Dimer–tetramer crossover in phosphorus vapour doping

Phosphorus vapour is treated as an ideal mixture of P₂ and P₄ in equilibrium with each other at a fixed temperature T. Their partial pressures are p₂ and p₄. For P₄ ⇌ 2P₂ the equilibrium constant is written in pressure form, K = p₂²/p₄, so K has the unit of pressure. The atomic inventory is p_T = N k_B T/V, where N counts all phosphorus atoms in the vapour volume V. Since each P₂ carries two atoms and each P₄ four, p_T = 2p₂ + 4p₄. This differs from the phosphorus gas pressure p₂ + p₄.

Problem 1. The dimer pressure

Find p₂ as a function of p_T and K.

Solution. Equilibrium gives p₄ = p₂²/K. Inserted into the inventory, this yields

(4/K) p₂² + 2p₂ − p_T = 0.

The product of the two roots is −K p_T/4, which is negative, so one root is positive. It is

p₂ = (K/4)[√(1 + 4p_T/K) − 1].

With the abbreviation r = √(1 + 4p_T/K), the two relations

p₂ = K(r − 1)/4 and p_T = K(r² − 1)/4

describe the vapour. The fraction of phosphorus atoms held in dimers is

f = 2p₂/p_T = 2/(r + 1).

It falls from 1 towards 0 as p_T/K rises from 0 without bound.

Problem 2. From dimer pressure to surface concentration

The semiconductor surface is in equilibrium with the vapour, and dissolved phosphorus forms a dilute ideal solution. Neutral donors may ionise, P⁰ ⇌ P⁺ + e⁻. Carriers are nondegenerate, the surface region is electrically neutral, and no other dopant is present. Show when the total dissolved concentration C_s is proportional to √p₂.

Solution. For ½P₂(gas) ⇌ P⁰(dissolved), the law of mass action gives the neutral concentration

C₀ = S√p₂,

with S constant at fixed temperature. Writing the exchange with P₄ instead changes nothing, because √p₂ = (K p₄)^(1/4).

Ionisation equilibrium gives C₊n = K_d C₀, where n is the electron concentration and K_d a constant. With hole concentration n_i²/n, neutrality reads

n = C₊ + n_i²/n.

Multiplication by n gives n² = K_d C₀ + n_i². Define u = K_d C₀/n_i². Then n = n_i√(1 + u), and

C_s = C₀ + C₊ = C₀[1 + K_d/(n_i√(1 + u))].

For u → 0 the electron concentration tends to n_i, and the total concentration follows

C_lin = A√p₂, A = S(1 + K_d/n_i).

If ionisation is absent, K_d = 0 and the same law holds with A = S. The square-root law therefore covers both a neutral solute and a partly or fully ionised solute at donor concentrations far below n_i.

The error of the law can be bounded. The difference is

C_lin − C_s = (K_d C₀/n_i)[1 − (1 + u)^(−1/2)].

The bracket equals the integral of ½(1 + t)^(−3/2) from t = 0 to t = u, so it is at most u/2. Moreover K_d C₀/n_i ≤ C_lin, which also means u ≤ C_lin/n_i. Hence

0 ≤ (C_lin − C_s)/C_lin ≤ C_lin/(2n_i).

Problem 3. The two limiting power laws

Use C_s = A√p₂ to find the dependence on atomic inventory at p_T ≪ K and at p_T ≫ K.

Solution. For p_T ≪ K, expansion of the root gives r − 1 → 2p_T/K. Therefore

p₂ → p_T/2, C_s → A(p_T/2)^(1/2).

Nearly all atoms are in dimers, and the concentration varies as p_T^(1/2).

For p_T ≫ K, r → 2√(p_T/K). Therefore

p₂ → ½√(K p_T), C_s → (A/√2)(K p_T)^(1/4).

Most atoms are now in tetramers. The dimer pressure grows as the square root of the inventory, and the dissolution law takes a further square root, which produces p_T^(1/4).

The two limiting expressions for C_s are equal at p_T = K. The full formula at that point gives 0.786 times their common value.

Problem 4. The exponent throughout the crossover

Define the local exponent m = d ln C_s/d ln p_T at fixed temperature. Find m and locate its midpoint between the two limits.

Solution. Since C_s = A√p₂, m is half of d ln p₂/d ln p_T. The parametric relations of Problem 1 give

d ln p₂ = dr/(r − 1), d ln p_T = 2r dr/(r² − 1).

Their ratio is (r + 1)/(2r), so

m = (1/4)[1 + 1/√(1 + 4p_T/K)].

This decreases steadily from 1/2 to 1/4. The midpoint m = 3/8 requires r = 2, hence p_T/K = 3/4. At this point f = 2/3, so two thirds of the atoms are still in dimers. Equal division of atoms between the molecules requires f = 1/2, hence r = 3 and p_T/K = 2; there m = 1/3.

Three marks of the crossover thus have distinct positions:

• midpoint of the exponent: p_T/K = 3/4
• intersection of the limiting laws: p_T/K = 1
• equal numbers of atoms in P₂ and P₄: p_T/K = 2

Problem 5. Phosphorus vapour over germanium at 700 °C

Apply the result to a model of germanium exposed to phosphorus vapour at 700 °C. The assumed parameters are K = 10 Pa, n_i = 5 × 10¹⁸ cm⁻³, and a square-root-law concentration of 10¹⁶ cm⁻³ at p₂ = 1 Pa. No condensed phosphorus or germanium phosphide forms, and P₂ and P₄ are the sole phosphorus species in the vapour. Find the surface concentration for inventories from 0.1 to 1000 Pa, and the inventory needed to double the concentration obtained at 10 Pa.

Solution. The reference concentration fixes A, so

C_s = (10¹⁶ cm⁻³) √(p₂/1 Pa).

Problem 1 supplies p₂ and Problem 4 supplies m:

p_T = 0.1 Pa: p₂ = 0.0495 Pa; C_s = 2.23 × 10¹⁵ cm⁻³; m = 0.495
p_T = 1 Pa: p₂ = 0.458 Pa; C_s = 6.77 × 10¹⁵ cm⁻³; m = 0.461
p_T = 10 Pa: p₂ = 3.09 Pa; C_s = 1.76 × 10¹⁶ cm⁻³; m = 0.362
p_T = 100 Pa: p₂ = 13.5 Pa; C_s = 3.68 × 10¹⁶ cm⁻³; m = 0.289
p_T = 1000 Pa: p₂ = 47.6 Pa; C_s = 6.90 × 10¹⁶ cm⁻³; m = 0.262

The first tenfold increase of inventory multiplies C_s by 3.04; the last multiplies it by 1.88. The corresponding factors for pure power laws are 10^(1/2) = 3.16 and 10^(1/4) = 1.78.

The exponent midpoint lies at p_T = 7.50 Pa, the intersection of the limiting laws at 10 Pa, and equal atomic division at 20 Pa. At the intersection, the definition of p_T gives a phosphorus atom density in the vapour of p_T/(k_B T) = 7.44 × 10¹⁴ cm⁻³, with T = 973.15 K.

The plot below shows C_s against p_T on logarithmic axes, together with the two limiting laws of Problem 3, for K = 10 Pa and a concentration of 10¹⁶ cm⁻³ at p₂ = 1 Pa. The full result lies below both limiting lines, following the steeper dimer law at low inventory and approaching the tetramer law at high inventory. The limiting lines cross at p_T = K, where the full curve passes smoothly beneath their intersection.

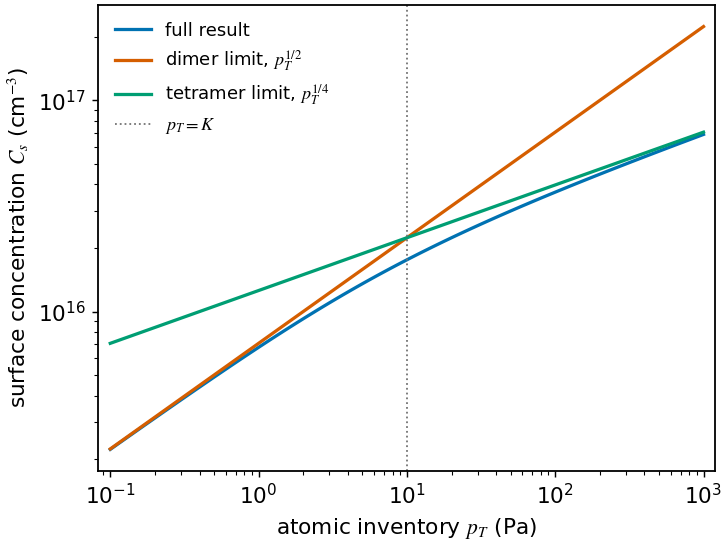

To double C_s, p₂ must rise fourfold. Equilibrium then requires p₄ to rise sixteenfold. If the initial dimer atom fraction is f, the inventory must be multiplied by

4f + 16(1 − f) = 16 − 12f.

At p_T = 10 Pa, f = 0.618, so the factor is 8.58 and the new inventory is 85.8 Pa. The same formula gives a factor of 4 in the dimer limit and 16 in the tetramer limit.

The largest concentration in the list also tests the electron-density premise. By the bound of Problem 2, donor ionisation lowers C_s below the square-root law by at most 0.690 % there, and by a smaller bound at the lower inventories. Within this model, the change from the p_T^(1/2) law towards the p_T^(1/4) law therefore comes from the association of P₂ into P₄.